## Appendix: Surface-temperature decay in a transient thermal grating

### Premises and conventions

A solid is heated at time $t=0$ by a pulse whose absorbed energy per unit surface area is

$$E(x)=Q_0+Q\cos(qx),\qquad q=\frac{2\pi}{\Lambda},\qquad Q_0\ge Q>0 .$$

Here $\Lambda$ is the grating period. The coordinate $x$ runs along the surface, and $z\ge 0$ measures depth. The following premises hold throughout.

1. Heat flows by Fourier's law. The principal axes of the conductivity tensor lie along $x$, $y$ and $z$, with conductivities $k_x$ and $k_z$ along $x$ and $z$.
2. The conductivities and the heat capacity per unit volume $C$ are constant and uniform.
3. The solid is unbounded in $x$ and $y$, and nothing depends on $y$.
4. Every free surface is thermally insulated after the pulse.
5. The pulse is instantaneous, and the temperature is uniform before it.

Let $\theta(x,z,t)$ be the temperature rise above the initial temperature, and define the diffusivities $D_x=k_x/C$ and $D_z=k_z/C$. Energy conservation with Fourier's law gives, for $t>0$,

$$\frac{\partial\theta}{\partial t}=D_x\frac{\partial^2\theta}{\partial x^2}+D_z\frac{\partial^2\theta}{\partial z^2}.$$

Two geometries are treated. The half-space occupies $z\ge0$ and receives the energy at its surface, with $\theta$ and its gradient vanishing as $z\to\infty$. The film occupies $0\le z\le d$ and has two insulated faces.

### Step 1: isolating the grating amplitude

The heating and the solid are unchanged by a shift $x\to x+\Lambda$, so $\theta$ has period $\Lambda$ in $x$. The grating amplitude is its cosine component,

$$A(z,t)=\frac{2}{\Lambda}\int_0^\Lambda \theta(x,z,t)\cos(qx)\,dx .$$

Multiply the heat equation by $(2/\Lambda)\cos(qx)$ and integrate over one period. In the first term on the right, two integrations by parts move both derivatives onto the cosine. The boundary terms cancel by periodicity, and $\partial_x^2\cos(qx)=-q^2\cos(qx)$. Hence

$$\frac{\partial A}{\partial t}=D_z\frac{\partial^2A}{\partial z^2}-D_xq^2A .$$

The uniform part $Q_0$ does not contribute to $A$, because the cosine averages to zero over a period. The energy per area that enters the amplitude equation is therefore $Q$. A negative value of $A\cos(qx)$ denotes a temperature below the lateral mean.

### Step 2: separating lateral and depth diffusion

Write

$$A(z,t)=e^{-\Gamma t}u(z,t),\qquad \Gamma=D_xq^2 .$$

Differentiation gives $\partial_tA=e^{-\Gamma t}(\partial_tu-\Gamma u)$. The term $-\Gamma u$ cancels the lateral loss term on the right, leaving

$$\frac{\partial u}{\partial t}=D_z\frac{\partial^2u}{\partial z^2}.$$

The exponential equals one at $t=0$ and does not depend on $z$. The function $u$ thus has the same initial values as $A$ and the same insulated-surface condition, $\partial_zu=0$. Lateral diffusion is contained in the factor $e^{-\Gamma t}$, and depth diffusion in $u$.

### Step 3: the half-space heated at its surface

First let the energy be deposited uniformly in a layer $0<z<w$, so that $u(z,0)=Q/(Cw)$ inside the layer and zero below it. Surface heating is the limit $w\to0$ at fixed $Q$.

Define the cosine transform

$$U(p,t)=\int_0^\infty u(z,t)\cos(pz)\,dz .$$

Its time derivative follows from the depth equation and two integrations by parts:

$$\frac{dU}{dt}=D_z\Big[\partial_zu\,\cos(pz)+p\,u\sin(pz)\Big]_0^\infty-D_zp^2U .$$

At $z=0$ the first boundary term vanishes by insulation and the second because $\sin0=0$. Both vanish at infinite depth by the stated condition. Therefore

$$U(p,t)=U(p,0)\,e^{-D_zp^2t},\qquad U(p,0)=\frac{Q}{C}\,\frac{\sin(pw)}{pw}.$$

The inverse transform is $u=(2/\pi)\int_0^\infty U\cos(pz)\,dp$. For $t>0$ its integrand is bounded in magnitude by $(Q/C)e^{-D_zp^2t}$, which is integrable and independent of $w$. By dominated convergence, the limit $w\to0$ may be taken under the integral, where $\sin(pw)/(pw)\to1$:

$$u(z,t)=\frac{2Q}{\pi C}\int_0^\infty e^{-D_zp^2t}\cos(pz)\,dp .$$

The Gaussian integral

$$\int_0^\infty e^{-ap^2}\cos(pz)\,dp=\frac12\sqrt{\frac{\pi}{a}}\;e^{-z^2/(4a)},\qquad a>0,$$

with $a=D_zt$ gives

$$u(z,t)=\frac{Q}{C\sqrt{\pi D_zt}}\;e^{-z^2/(4D_zt)} .$$

Integrating $Cu$ over $0\le z<\infty$ returns $Q$, so depth diffusion conserves the deposited energy. At the surface, $C\sqrt{D_z}=\sqrt{k_zC}$. Restoring the lateral factor yields

$$\boxed{A_{\rm h}(t)\equiv A(0,t)=\frac{Q\,e^{-D_xq^2t}}{\sqrt{\pi k_zCt}}}\qquad(t>0).$$

The divergence as $t\to0$ follows from placing a finite energy per area in a layer of vanishing thickness.

### Step 4: the uniformly heated film

Let the same energy be deposited uniformly over the thickness $d$. Then $u(z,0)=Q/(Cd)$. This constant satisfies the depth equation and both insulation conditions, so $u$ keeps its initial value and

$$\boxed{A_{\rm m}(t)=\frac{Q}{Cd}\,e^{-D_xq^2t}} .$$

This solution is unique. If $v$ is the difference of two solutions for $u$ with the same initial values, integration by parts gives

$$\frac{d}{dt}\int_0^d\frac{v^2}{2}\,dz=-D_z\int_0^d(\partial_zv)^2\,dz\le0 .$$

The integral on the left starts at zero and cannot be negative, so $v=0$.

The factor $t^{-1/2}$ is absent because there is no depth gradient to relax. With uniform deposition, this conclusion requires no upper limit on $d$.

### Step 5: how a surface-heated film joins the two laws

If the film receives its energy at $z=0$, depth diffusion first has to even out the profile. Define

$$a_n(t)=\int_0^d u\cos\frac{n\pi z}{d}\,dz,\qquad n=0,1,2,\ldots$$

Two integrations by parts, with insulation at both faces, give $da_n/dt=-(n^2\pi^2D_z/d^2)a_n$. In the limit of surface deposition, every initial coefficient is $Q/C$. Summing the cosine series at $z=0$ gives

$$A(0,t)=\frac{Q\,e^{-\Gamma t}}{Cd}\,S(F),\qquad S(F)=1+2\sum_{n=1}^{\infty}e^{-n^2\pi^2F},\qquad F=\frac{D_zt}{d^2}.$$

A second form of $S$ exposes the early-time behaviour. Let $K(z,t)$ be the half-space solution $u$ of Step 3, extended evenly to negative $z$. The sum $\sum_m K(z-2md,t)$ over all integers $m$ is even and has period $2d$. Its cosine coefficient for $n\ge1$ is

$$\frac1d\int_{-\infty}^{\infty}K(z,t)\cos\frac{n\pi z}{d}\,dz=\frac{2Q}{Cd}\,e^{-n^2\pi^2F},$$

because the integrals over successive periods join into one integral over the whole line. Its mean is $Q/(Cd)$ by the same argument. These are the coefficients of the film solution, so the two functions are equal. At $z=0$ this equality reads

$$S(F)=\frac{1}{\sqrt{\pi F}}\left[1+2\sum_{n=1}^{\infty}e^{-n^2/F}\right].$$

For $s>0$, the inequality $n^2\ge n$ bounds $2\sum_{n\ge1}e^{-n^2s}$ by the geometric sum $2e^{-s}/(1-e^{-s})$, which vanishes as $s\to\infty$. With $s=1/F$, the bracket tends to one as $F\to0$, and the surface amplitude approaches $A_{\rm h}$. With $s=\pi^2F$, $S$ tends to one as $F\to\infty$, and the amplitude approaches $A_{\rm m}$. The slowest depth mode relaxes with the time constant $d^2/(\pi^2D_z)$.

### Step 6: consequence for the inferred diffusivity

The logarithmic decay rates are

$$-\frac{d\ln A_{\rm m}}{dt}=D_xq^2,\qquad -\frac{d\ln A_{\rm h}}{dt}=D_xq^2+\frac1{2t}.$$

Suppose that two surface readings of a half-space, at $t_1<t_2$, are interpreted with the pure exponential. The inferred diffusivity is then

$$D_{\rm app}=\frac{\ln[A_{\rm h}(t_1)/A_{\rm h}(t_2)]}{q^2(t_2-t_1)}=D_x+\frac{\ln(t_2/t_1)}{2q^2(t_2-t_1)} .$$

The added term is positive. Multiplying each half-space reading by $\sqrt t$ before taking the logarithm removes it, because $\sqrt t\,A_{\rm h}$ is proportional to $e^{-D_xq^2t}$.

### Numerical illustration: a suspended molybdenum disulfide film

Consider a model of a suspended molybdenum disulfide film of thickness 100 nm under a grating of period 6 µm. The assumed parameters are $k_x=$ 80 W/(m K), $k_z=$ 2 W/(m K) and $C=$ 2 × 10⁶ J/(m³ K). The results below therefore belong to the model. The absorbed grating energy is $Q=$ 1 J/m², deposited uniformly through the film.

The wave number is $q=$ 1.05 × 10⁶ m⁻¹, and the in-plane diffusivity is $D_x=$ 0.400 cm²/s. The decay rate is $\Gamma=$ 4.39 × 10⁷ s⁻¹, which corresponds to a $1/e$ time of 22.8 ns. The initial amplitude is $Q/(Cd)=$ 5 K.

The table compares this film with a half-space that has the same assumed properties and receives the same $Q$ at its surface.

| Quantity | Uniformly heated film | Surface-heated half-space |
|---|---:|---:|
| Amplitude at 5 ns (K) | 4.02 | 3.20 |
| Amplitude at 20 ns (K) | 2.08 | 0.830 |
| Later amplitude divided by earlier | 0.518 | 0.259 |
| Diffusivity from a pure exponential (cm²/s) | 0.400 | 0.821 |

The pure exponential recovers the assumed $D_x$ from the film. Applied to the half-space, it returns more than twice that value, because it attributes the depth spreading to in-plane conduction.

If the film were heated at one face instead, its slowest depth mode would relax with a time constant of 1.01 ns. At the earlier reading, the heated face would exceed the uniform-film amplitude by the fraction $S-1$, which is 1.4 %.

The time $t$ after the pulse is varied for the three cases, with $d=$ 100 nm, $\Lambda=$ 6 µm, $Q=$ 1 J/m² and the assumed material parameters held fixed. The surface amplitude of the film heated at one face follows the half-space law at early times and the uniform-film law at late times. These two laws cross at $t=d^2/(\pi D_z)=$ 3.18 ns, and around this time the film passes from one to the other.

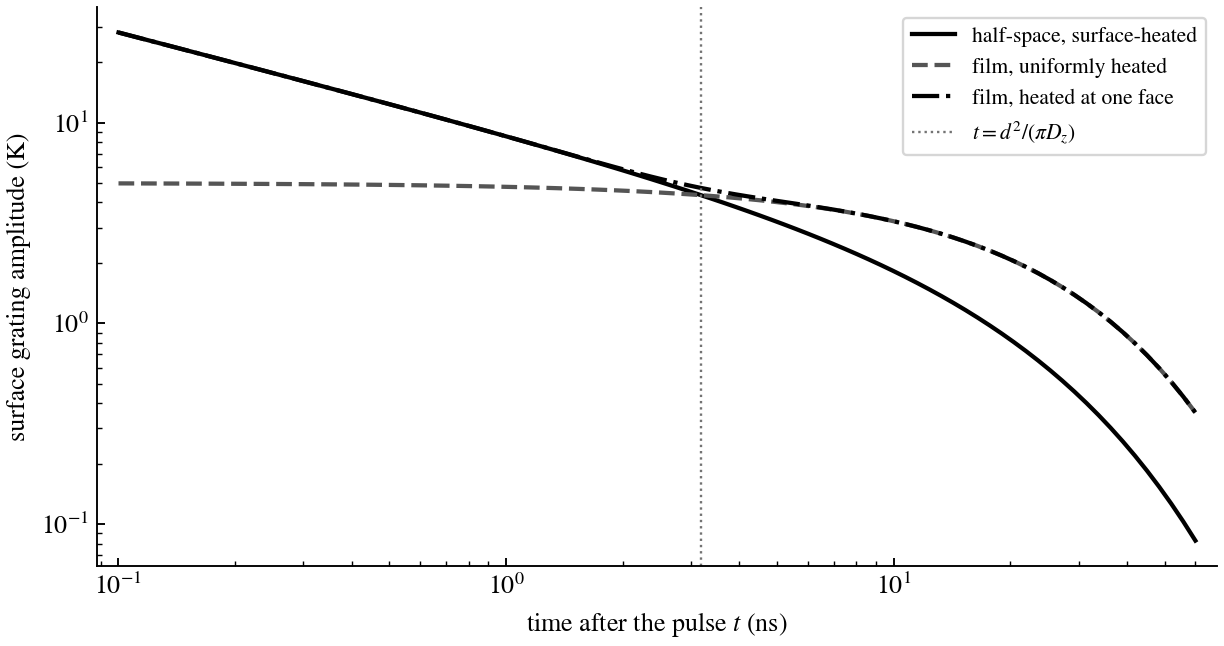

